# Anchor loss of a cantilever on an elastic half-space

A vibrating cantilever loads its support with an oscillating shear force and an oscillating bending moment. These loads launch elastic waves that carry energy away from the beam. If the beam stores the energy $U$ at angular frequency $\omega$ and radiates the time-averaged power $P$, its anchor-limited quality factor is

$$Q=\frac{\omega U}{P}. \tag{1}$$

The derivation takes $U$ and the two loads from the bending mode of the beam. It then finds how the surface of the support moves under a given load, and obtains $P$ as the work that the loads do on that moving surface.

## 1. Premises and conventions

The support fills the half-space $z>0$. The beam stands normal to the surface $z=0$ and occupies $-L<z<0$, so that $s=-z$ is the distance from its foot. Its rectangular cross-section is centred on the $z$ axis, with thickness $h$ along $x$ and width $w$ along $y$. The beam deflects along $x$. If the chip plane is taken as the $yz$ plane, the surface $z=0$ is the wall from which the beam projects, and the motion is out-of-plane bending. We write $d$ for the larger of $w$ and $h$.

The premises are the following.

1. **One material.** Beam and support consist of the same homogeneous, isotropic, lossless, linearly elastic solid. It has density $\rho$, Young's modulus $E$, Poisson's ratio $0<\nu<1/2$ and shear modulus $\mu=E/[2(1+\nu)]$.
2. **Slender beam.** The beam obeys Euler–Bernoulli theory with bending stiffness $Ewh^3/12$, at small amplitude and without axial load. Its cross-section satisfies $d\ll L/\lambda$, where $\lambda$ is the dimensionless mode eigenvalue defined in Section 2.
3. **Weak coupling.** The mode shape, the frequency and the loads at the foot are taken from a rigidly clamped beam. These loads are then applied to the elastic support to find $P$, with $Q\gg1$.
4. **Unbounded support.** The surface is free of traction outside the foot, and no radiated wave returns.
5. **Small foot.** The foot is much smaller than the shear wavelength in the support: $k_sd\ll1$, with $k_s$ defined below.

Every oscillating quantity is the real part of a complex amplitude times $e^{-i\omega t}$, with $\omega>0$. Amplitudes are peak values. With the Lamé constant $\Lambda=2\mu\nu/(1-2\nu)$, the speeds of shear and longitudinal waves are

$$c_s=\sqrt{\frac{\mu}{\rho}},\qquad c_p=\sqrt{\frac{\Lambda+2\mu}{\rho}}.$$

The shear wavenumber $k_s$ and the speed ratio $\eta$ are defined by

$$k_s=\frac{\omega}{c_s},\qquad \eta^2=\frac{c_s^2}{c_p^2}=\frac{1-2\nu}{2(1-\nu)}. \tag{2}$$

The traction $\mathbf t(x,y)$ is the force per unit area exerted **on the support**. The outward normal of the support points along $-z$, so $t_j=-\sigma_{jz}$ at $z=0$, where $\sigma_{jk}$ is the stress tensor, positive in tension.

## 2. The bending mode and its energy

The deflection amplitude $W(s)$ obeys the Euler–Bernoulli equation

$$\frac{Ewh^3}{12}\,\frac{d^4W}{ds^4}=\rho wh\,\omega^2W.$$

Put $W=a\,\phi(\xi)$, where $\xi=s/L$ and $a$ is a real amplitude. With primes for derivatives in $\xi$, the equation becomes $\phi''''=\lambda^4\phi$, and the frequency is related to $\lambda$ by

$$\omega=\lambda^2\frac{h}{L^2}\sqrt{\frac{E}{12\rho}}. \tag{3}$$

The clamp requires $\phi(0)=\phi'(0)=0$. Up to a constant factor, which we absorb in $a$, the solution that meets these two conditions is

$$\phi=\cosh\lambda\xi-\cos\lambda\xi-\gamma\,(\sinh\lambda\xi-\sin\lambda\xi). \tag{4}$$

The free end carries no moment and no shear force, so $\phi''(1)=\phi'''(1)=0$. The first condition fixes $\gamma$. Inserting that $\gamma$ into the second gives $\sinh^2\lambda-\sin^2\lambda=(\cosh\lambda+\cos\lambda)^2$, which simplifies to the frequency equation:

$$\gamma=\frac{\cosh\lambda+\cos\lambda}{\sinh\lambda+\sin\lambda},\qquad \cos\lambda\,\cosh\lambda=-1. \tag{5}$$

The fundamental mode has $\lambda$ = 1.8751 and $\gamma$ = 0.7341. The second mode has $\lambda$ = 4.6941 and $\gamma$ = 1.0185.

Three integrals of the mode shape are needed. From (4), $\phi''(0)=2\lambda^2$ and $\phi'''(0)=-2\gamma\lambda^3$. Replacing $\phi$ by $\phi''''/\lambda^4$ and integrating, by parts in the second case, gives

$$\int_0^1\phi\,d\xi=-\frac{\phi'''(0)}{\lambda^4}=\frac{2\gamma}{\lambda},\qquad \int_0^1\xi\phi\,d\xi=\frac{\phi''(0)}{\lambda^4}=\frac{2}{\lambda^2}. \tag{6}$$

For the third integral, form $J=\lambda^4\phi^2-2\phi'\phi'''+(\phi'')^2$. Its derivative vanishes by the mode equation, so it keeps its value at the clamp, $J=4\lambda^4$. At the free end this gives $\phi(1)^2=4$, so the tip amplitude is $2a$. Direct differentiation also shows that

$$\frac{d}{d\xi}\left(\xi J+3\phi\phi'''-\phi'\phi''\right)=4\lambda^4\phi^2.$$

The products $\phi\phi'''$ and $\phi'\phi''$ vanish at both ends. Integration from 0 to 1 therefore gives $\int_0^1\phi^2d\xi=J/(4\lambda^4)=1$.

The stored energy equals the kinetic energy at the instant when the beam passes through its straight position. With the beam mass $m=\rho whL$,

$$U=\tfrac12\,m\omega^2a^2\int_0^1\phi^2\,d\xi=\tfrac12\,m\omega^2a^2. \tag{7}$$

## 3. The loads on the support

An element $ds$ of the beam has the acceleration $-\omega^2W$. The support supplies the total force and moment that these accelerations require. By Newton's third law, the beam acts on the support like a distributed load $\rho wh\,\omega^2W(s)$ directed along $+x$.

The resultant of this load is the shear force $F$. With (6),

$$F=\int t_x\,dA=\rho wh\,\omega^2\int_0^LW\,ds=\frac{2\gamma}{\lambda}\,m\omega^2a. \tag{8}$$

The moment of a force $\mathbf f$ about the $y$ axis is $zf_x-xf_z$. The distributed load acts at $z=-s$, and the traction acts at $z=0$. Equating their moments gives

$$M=\int x\,t_z\,dA=\rho wh\,\omega^2\int_0^LsW\,ds=\frac{2}{\lambda^2}\,m\omega^2aL. \tag{9}$$

Equation (9) fixes the sign convention: a positive $M$ presses the edge $x>0$ of the foot into the support. Force and moment oscillate in phase, and their ratio is the lever arm

$$\frac MF=\frac{L}{\gamma\lambda}. \tag{10}$$

To find the waves that these loads launch, we decompose the traction into plane waves along the surface:

$$\hat{\mathbf t}(\mathbf k)=\int\mathbf t(x,y)\,e^{-i(k_xx+k_yy)}\,dA.$$

The bending motion is unchanged by the reflection $y\to-y$ and changes sign under $x\to-x$. Hence $t_x$ is even in both coordinates, $t_y$ is odd in both, and $t_z$ is odd in $x$ and even in $y$. Expand the exponential through first order in $\mathbf k$. The integrals with an odd integrand vanish, and the two that remain are (8) and (9):

$$\hat t_x=F,\qquad \hat t_y=0,\qquad \hat t_z=-ik_xM. \tag{11}$$

The next terms of the series carry two further powers of $kd$, where $k=\lvert\mathbf k\rvert$. The moment enters through $kM/F$, whose length is the lever arm (10) and not the size of the foot. Section 6 shows that the radiating wavenumbers are at most of the order of $k_s$, so premise 5 allows the use of (11). At this order the distribution of stress across the foot drops out, and $F$ and $M$ describe the load completely.

## 4. Response of the surface to one plane wave

The displacement $\mathbf u$ in the support obeys Navier's equation,

$$(\Lambda+\mu)\nabla(\nabla\cdot\mathbf u)+\mu\nabla^2\mathbf u=-\rho\omega^2\mathbf u.$$

Take one surface wavevector $\mathbf k=k(\cos\theta,\sin\theta)$, and let $r$ be the coordinate along it. The subscript $\parallel$ denotes the component along $(\cos\theta,\sin\theta)$, and $\perp$ the component along $(-\sin\theta,\cos\theta)$. Define

$$p=\frac{k}{k_s},\qquad \alpha=\sqrt{p^2-\eta^2},\qquad \beta=\sqrt{p^2-1},\qquad q=2p^2-1.$$

Longitudinal waves then vary with depth as $e^{-k_s\alpha z}$, and shear waves as $e^{-k_s\beta z}$. Premise 4 selects the branches of the roots. A real root is positive, so that the field decays with depth. An imaginary root is $-i$ times a positive number, so that the wave travels toward $+z$.

### Motion across the wavevector

The component $u_\perp$ has no divergence and decouples from the other two. It is a horizontally polarized shear wave, $u_\perp=C\,e^{k_s(ipr-\beta z)}$. Its surface traction is $\hat t_\perp=-\mu\,\partial_zu_\perp=\mu k_s\beta C$, with the common factor $e^{ikr}$ removed. The surface displacement is therefore

$$\hat u_\perp=\frac{g_\perp\hat t_\perp}{\mu k_s},\qquad g_\perp=\frac1\beta. \tag{12}$$

### Motion in the plane of the wavevector and the normal

The other two components follow from two potentials:

$$u_\parallel=\partial_r\Phi-\partial_z\Psi,\qquad u_z=\partial_z\Phi+\partial_r\Psi,$$

$$\Phi=A\,e^{k_s(ipr-\alpha z)},\qquad \Psi=B\,e^{k_s(ipr-\beta z)}.$$

These satisfy Navier's equation because $\nabla^2\Phi=-\eta^2k_s^2\Phi$ and $\nabla^2\Psi=-k_s^2\Psi$. At the surface,

$$\hat u_\parallel=k_s(ipA+\beta B),\qquad \hat u_z=k_s(-\alpha A+ipB). \tag{13}$$

Hooke's law gives $\sigma_{rz}=\mu(\partial_zu_\parallel+\partial_ru_z)$ and $\sigma_{zz}=\Lambda\nabla\cdot\mathbf u+2\mu\,\partial_zu_z$. Using $(\Lambda+2\mu)\eta^2=\mu$ and $p^2+\beta^2=q$, we obtain the tractions

$$\hat t_\parallel=\mu k_s^2\,(2ip\alpha A+qB),\qquad \hat t_z=\mu k_s^2\,(-qA+2ip\beta B). \tag{14}$$

The determinant of the coefficients in the brackets is the Rayleigh function

$$\Delta(p)=q^2-4p^2\alpha\beta, \tag{15}$$

and the solution of (14) is

$$A=\frac{2ip\beta\,\hat t_\parallel-q\,\hat t_z}{\mu k_s^2\Delta},\qquad B=\frac{q\,\hat t_\parallel+2ip\alpha\,\hat t_z}{\mu k_s^2\Delta}.$$

Substitute these into (13) and use $q-2p^2=-1$. The result is the dynamic compliance of the surface:

$$\hat u_\parallel=\frac{g_\parallel\hat t_\parallel-ig_c\hat t_z}{\mu k_s},\qquad \hat u_z=\frac{ig_c\hat t_\parallel+g_z\hat t_z}{\mu k_s}, \tag{16}$$

$$g_\parallel=-\frac{\beta}{\Delta},\qquad g_z=-\frac{\alpha}{\Delta},\qquad g_c=\frac{p\,(q-2\alpha\beta)}{\Delta}. \tag{17}$$

The function $g_c$ couples the two directions: a tangential traction moves the surface normally, and a normal traction moves it tangentially.

The static limit checks the signs. For large $p$, $\alpha\beta$ approaches $p^2-(1+\eta^2)/2$, so $\Delta\simeq-2(1-\eta^2)p^2$ and $g_z\simeq(1-\nu)/p$. A normal traction then gives $\hat u_z=(1-\nu)\hat t_z/(\mu k)$. This displacement is independent of frequency and has the direction of the load.

## 5. The radiated power

The surface velocity is $-i\omega\mathbf u$. The time-averaged power delivered to the support is thus $\tfrac12\operatorname{Re}\int\mathbf t^*\cdot(-i\omega\mathbf u)\,dA$, where the asterisk denotes the complex conjugate. The support is lossless, so all of this power is radiated. By Parseval's theorem,

$$P=\frac\omega2\operatorname{Im}\int\hat{\mathbf t}^*\cdot\hat{\mathbf u}\,\frac{d^2k}{(2\pi)^2}. \tag{18}$$

With (12) and (16), the integrand follows from

$$\mu k_s\,\hat{\mathbf t}^*\cdot\hat{\mathbf u}=g_\parallel\lvert\hat t_\parallel\rvert^2+g_\perp\lvert\hat t_\perp\rvert^2+g_z\lvert\hat t_z\rvert^2+2g_c\operatorname{Im}(\hat t_\parallel^*\hat t_z). \tag{19}$$

Each function $g$ multiplies a real quantity. A wavenumber at which all four functions are real therefore contributes nothing to $P$.

In the rotated axes, the load (11) has the components

$$\hat t_\parallel=F\cos\theta,\qquad \hat t_\perp=-F\sin\theta,\qquad \hat t_z=-ik_spM\cos\theta.$$

It follows that $\operatorname{Im}(\hat t_\parallel^*\hat t_z)=-k_spFM\cos^2\theta$. This cross term survives the integration over direction, because $\hat t_\parallel$ and $\hat t_z$ share the factor $\cos\theta$.

Now write $d^2k=k_s^2\,p\,dp\,d\theta$. Both $\cos^2\theta$ and $\sin^2\theta$ integrate to $\pi$ over a full turn. The common prefactor becomes $(\omega/2)\cdot\pi k_s^2/(4\pi^2\mu k_s)=\omega k_s/(8\pi\mu)$, and

$$P=\frac{\omega k_s}{8\pi\mu}\left[I_FF^2+2I_C\,k_sFM+I_M\,k_s^2M^2\right]. \tag{20}$$

The three coefficients belong to the force, the cross term and the moment:

$$I_F=\operatorname{Im}\int_0^\infty p\,(g_\parallel+g_\perp)\,dp,$$

$$I_C=-\operatorname{Im}\int_0^\infty p^2g_c\,dp,\qquad I_M=\operatorname{Im}\int_0^\infty p^3g_z\,dp. \tag{21}$$

They are pure numbers. The single parameter in their integrands is $\eta$, so by (2) they are fixed by Poisson's ratio.

## 6. Evaluating the three coefficients

### Bulk waves

Let $\bar\alpha=\sqrt{\lvert p^2-\eta^2\rvert}$ and $\bar\beta=\sqrt{\lvert1-p^2\rvert}$.

For $0<p<\eta$, both longitudinal and shear waves travel into the bulk. Here $\alpha=-i\bar\alpha$ and $\beta=-i\bar\beta$, and $\Delta$ takes the real value

$$\Delta_1=q^2+4p^2\bar\alpha\bar\beta.$$

For $\eta<p<1$, the shear waves travel while the longitudinal field decays with depth. Here $\alpha=\bar\alpha$ and $\beta=-i\bar\beta$, so $\Delta=q^2+4ip^2\bar\alpha\bar\beta$. Its squared modulus is

$$\Delta_2=q^4+16p^4\bar\alpha^2\bar\beta^2.$$

Insert these forms into (12) and (17), and in the second range multiply numerator and denominator by $\Delta^*$. The imaginary parts are:

| Quantity | $0<p<\eta$ | $\eta<p<1$ |
|---|---|---|
| $\operatorname{Im}g_\perp$ | $1/\bar\beta$ | $1/\bar\beta$ |
| $\operatorname{Im}g_\parallel$ | $\bar\beta/\Delta_1$ | $\bar\beta q^2/\Delta_2$ |
| $\operatorname{Im}g_c$ | $0$ | $-2pq\bar\alpha\bar\beta/\Delta_2$ |
| $\operatorname{Im}g_z$ | $\bar\alpha/\Delta_1$ | $4p^2\bar\alpha^2\bar\beta/\Delta_2$ |

The horizontally polarized shear wave contributes $\int_0^1p\,dp/\sqrt{1-p^2}=1$ to $I_F$.

### Surface wave

For $p>1$, both roots are real, and all four functions $g$ are real wherever $\Delta\ne0$. By Rayleigh's result for an isotropic half-space, $\Delta$ has a single simple zero $p_R>1$, which belongs to the surface wave of speed $c_s/p_R$. Since $\Delta(1)=1$ and $\Delta$ is negative at large $p$, its slope at that zero is negative. Differentiating (15) gives the magnitude of the slope,

$$S=-\frac{d\Delta}{dp}\bigg|_{p_R}=4p_R^3\left(\frac{\alpha_R}{\beta_R}+\frac{\beta_R}{\alpha_R}\right)-8p_R\,(q_R-\alpha_R\beta_R), \tag{22}$$

where the subscript $R$ marks values at $p_R$.

Premise 4 decides how the integration passes the pole. Give the solid a small absorption, so that outgoing waves die away with distance, and then let it tend to zero. With the time factor $e^{-i\omega t}$, absorption gives the wavenumber of the surface wave a positive imaginary part. The pole thus lies just above the path, and the Sokhotski–Plemelj formula gives

$$\operatorname{Im}\frac1\Delta=-\frac1S\operatorname{Im}\frac{1}{p-p_R-i0}=-\frac{\pi}{S}\,\delta(p-p_R).$$

At the pole, $\alpha_R\beta_R=q_R^2/(4p_R^2)$, so the numerator of $g_c$ reduces to $q_R/(2p_R)$. Wavenumbers above $p_Rk_s$ contribute nothing to the power. This is the bound that was needed for the expansion (11).

### Sum of the contributions

Collecting the bulk and surface terms in (21),

$$I_F=1+\int_0^\eta\frac{p\bar\beta}{\Delta_1}\,dp+\int_\eta^1\frac{p\bar\beta q^2}{\Delta_2}\,dp+\frac{\pi p_R\beta_R}{S}, \tag{23}$$

$$I_C=\int_\eta^1\frac{2p^3q\bar\alpha\bar\beta}{\Delta_2}\,dp+\frac{\pi p_Rq_R}{2S}, \tag{24}$$

$$I_M=\int_0^\eta\frac{p^3\bar\alpha}{\Delta_1}\,dp+\int_\eta^1\frac{4p^5\bar\alpha^2\bar\beta}{\Delta_2}\,dp+\frac{\pi p_R^3\alpha_R}{S}. \tag{25}$$

These are real integrals over finite intervals. Every term of $I_F$ and $I_M$ is positive, so the force and the moment each radiate a positive power when acting alone.

## 7. The quality factor

### Radiation by the shear force

Let $Q_0$ be the quality factor that results from the first term of (20). Equations (7) and (8) give $F^2/U=8\gamma^2m\omega^2/\lambda^2$, in which the amplitude has cancelled. Then (1) gives

$$\frac1{Q_0}=\frac{k_sI_F}{8\pi\mu}\,\frac{F^2}{U}=\frac{I_F\gamma^2}{\pi\lambda^2}\,\frac{k_s\,m\omega^2}{\mu}.$$

Beam and support have the same density, so $m\omega^2/\mu=k_s^2\,whL$, and

$$\frac1{Q_0}=\frac{I_F\gamma^2}{\pi\lambda^2}\,k_s^3\,whL. \tag{26}$$

For a given mode, the loss is proportional to the volume of the beam divided by the cube of the shear wavelength.

The wavelength is itself set by the beam. Dividing (3) by $c_s$ and using $E/\mu=2(1+\nu)$ gives

$$k_s=\lambda^2\sqrt{\frac{1+\nu}{6}}\;\frac{h}{L^2}. \tag{27}$$

Thus $k_sd$ is $\sqrt{(1+\nu)/6}$ times the product of $\lambda h/L$ and $\lambda d/L$. A beam that is slender in the sense of premise 2 therefore also meets premise 5.

Inserting (27) into (26) multiplies the volume $whL$ by $h^3/L^6$. The result is

$$\boxed{\,Q_0=K\,\frac{L^5}{wh^4},\qquad K=\frac{\pi}{I_F\gamma^2\lambda^4}\left(\frac{6}{1+\nu}\right)^{3/2}.} \tag{28}$$

### Radiation involving the moment

The other two terms of (20) are measured against the first by the dimensionless lever arm. From (10) and (27),

$$\varepsilon=\frac{k_sM}{F}=\frac{\lambda}{\gamma}\sqrt{\frac{1+\nu}{6}}\;\frac hL. \tag{29}$$

With the rigid-clamp loads of premise 3, the total loss is

$$\frac1Q=\frac1{Q_0}\left[1+2\,\frac{I_C}{I_F}\,\varepsilon+\frac{I_M}{I_F}\,\varepsilon^2\right]. \tag{30}$$

The power that the moment radiates by itself is smaller than that of the force by a factor of order $(h/L)^2$. The interference between the waves from the moment and those from the force is of relative order $h/L$. Both terms vanish as $h/L\to0$ for a given mode. Under premises 1 to 5, equation (28) is therefore the leading term of the anchor-limited quality factor.

## 8. Consequences for design

**Material.** The coefficient $K$ depends on the mode and on Poisson's ratio. Young's modulus and the density have cancelled, because they change the frequency of the beam and the wave speed in the support by the same factor $\sqrt{E/\rho}$.

**Size.** Shrinking $L$, $w$ and $h$ by a common factor raises the frequency by that factor and leaves both $Q_0$ and $\varepsilon$ unchanged.

**Shape.** Doubling the length multiplies $Q_0$ by 32. Halving the thickness multiplies it by 16. Halving the width doubles it and, by (3), leaves the frequency unchanged.

**Fixed frequency.** For a given material, mode and frequency, $k_s$ is fixed, and (26) makes $Q_0$ inversely proportional to the volume of the beam. Equation (3) then requires $L\propto h^{1/2}$, so $Q_0\propto1/(wh^{3/2})$. Of two beams with the same width and frequency, the thinner and shorter one has the higher $Q_0$.

**Mode order.** For a given beam, $Q_0\propto1/(\gamma^2\lambda^4)$. If the second mode also meets premise 2, its $Q_0$ is lower than that of the fundamental by a factor of 75.6.

## 9. Illustration: a diamond cantilever on bulk diamond

Take a beam with $L$ = 40 µm, $w$ = 2 µm and $h$ = 1 µm, vibrating in its fundamental mode with a tip amplitude of 10 nm.

The compiled elastic constants of diamond at 300 K (Ioffe Institute) are $C_{11}$ = 1079 GPa, $C_{12}$ = 124 GPa and $C_{44}$ = 578 GPa. To meet premise 1, we model beam and support as an isotropic solid whose bulk modulus $B_V$ and shear modulus $\mu$ are the Voigt averages of these cubic constants:

$$B_V=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{3B_V-2\mu}{2(3B_V+\mu)}.$$

This gives $\mu$ = 538 GPa, $\nu$ = 0.0674 and $E$ = 1148 GPa. We also take an assumed density of 3500 kg/m³, which enters the frequency and the power but cancels from $Q$. The results below are those of this isotropic model.

**Waves in the support.** Equation (2) gives $\eta$ = 0.681. The zero of (15) lies at $p_R$ = 1.127, where (22) gives $S$ = 3.52. Evaluating (23) to (25) yields:

| Contribution | $I_F$ | $I_C$ | $I_M$ |
|---|---|---|---|
| Horizontally polarized shear wave | 1 | 0 | 0 |
| Other bulk waves, $0<p<\eta$ | 0.393 | 0 | 0.038 |
| Other bulk waves, $\eta<p<1$ | 0.042 | 0.055 | 0.110 |
| Rayleigh wave | 0.523 | 0.775 | 1.148 |
| Sum | 1.958 | 0.830 | 1.296 |

Of the power radiated by the shear force, the horizontally polarized shear wave carries 51.1 %, the other bulk waves carry 22.2 %, and the Rayleigh wave carries 26.7 %.

**Frequency and premises.** Equation (3) gives a resonance at $\omega/2\pi$ = 1.83 MHz, where the shear wavelength is $2\pi/k_s$ = 6.78 mm. The two parameters that premises 2 and 5 require to be small are $\lambda d/L$ = 0.094 and $k_sd$ = 0.0019.

**Loads and energy.** By (8) and (10), the beam exerts a shear force of amplitude 1.45 × 10⁻⁷ N with a lever arm of 29.1 µm. By (7) it stores 4.62 × 10⁻¹⁶ J, and by (20) it radiates 3.31 × 10⁻¹⁷ W.

**Quality factor.** The coefficient in (28) is $K$ = 3.21, and the geometric factor is $L^5/(wh^4)$ = 5.12 × 10⁷. Radiation by the shear force thus gives $Q_0$ = 1.64 × 10⁸.

Equation (29) gives $\varepsilon$ = 0.0269. In (30), the interference term adds 2.3 % to the loss, and the moment by itself adds 0.048 %. The anchor-limited quality factor of the model diamond cantilever is $Q$ = 1.61 × 10⁸.

How far does this limit move when the beam is made longer or thinner? The plot shows $Q$ from (30) against $L$ for the fundamental mode of the model diamond cantilever, at the fixed width $w$ = 2 µm and for three thicknesses; the beam above lies where the middle curve crosses the vertical line at $L$ = 40 µm. The moment terms are small throughout, so the curves closely follow the $L^5/h^4$ law of (28): doubling the length raises $Q$ by a factor of about 32, and halving the thickness raises it by a factor of about 16.

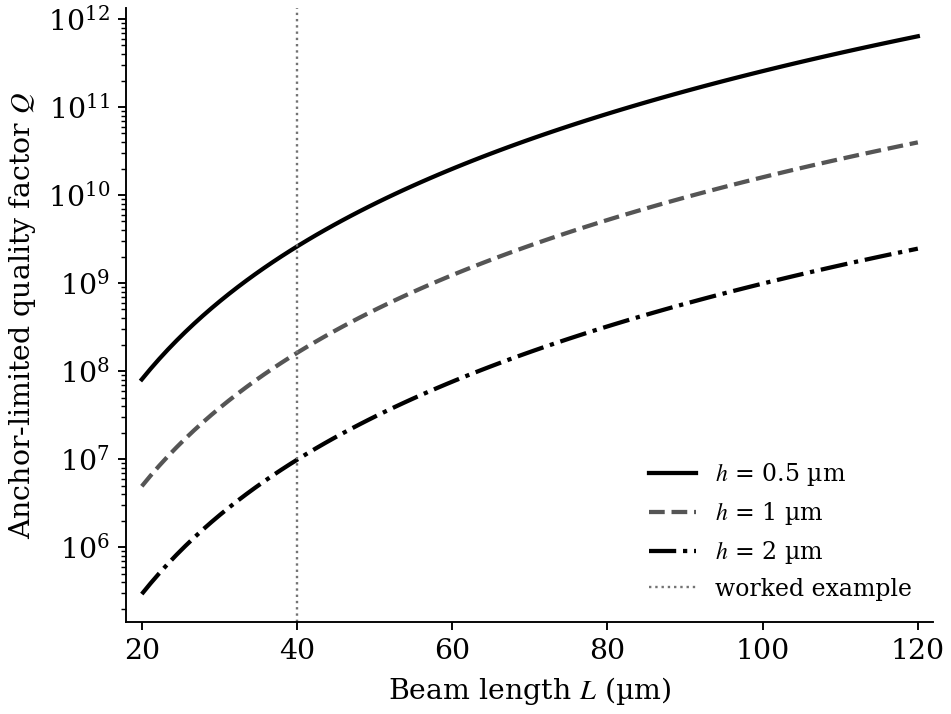

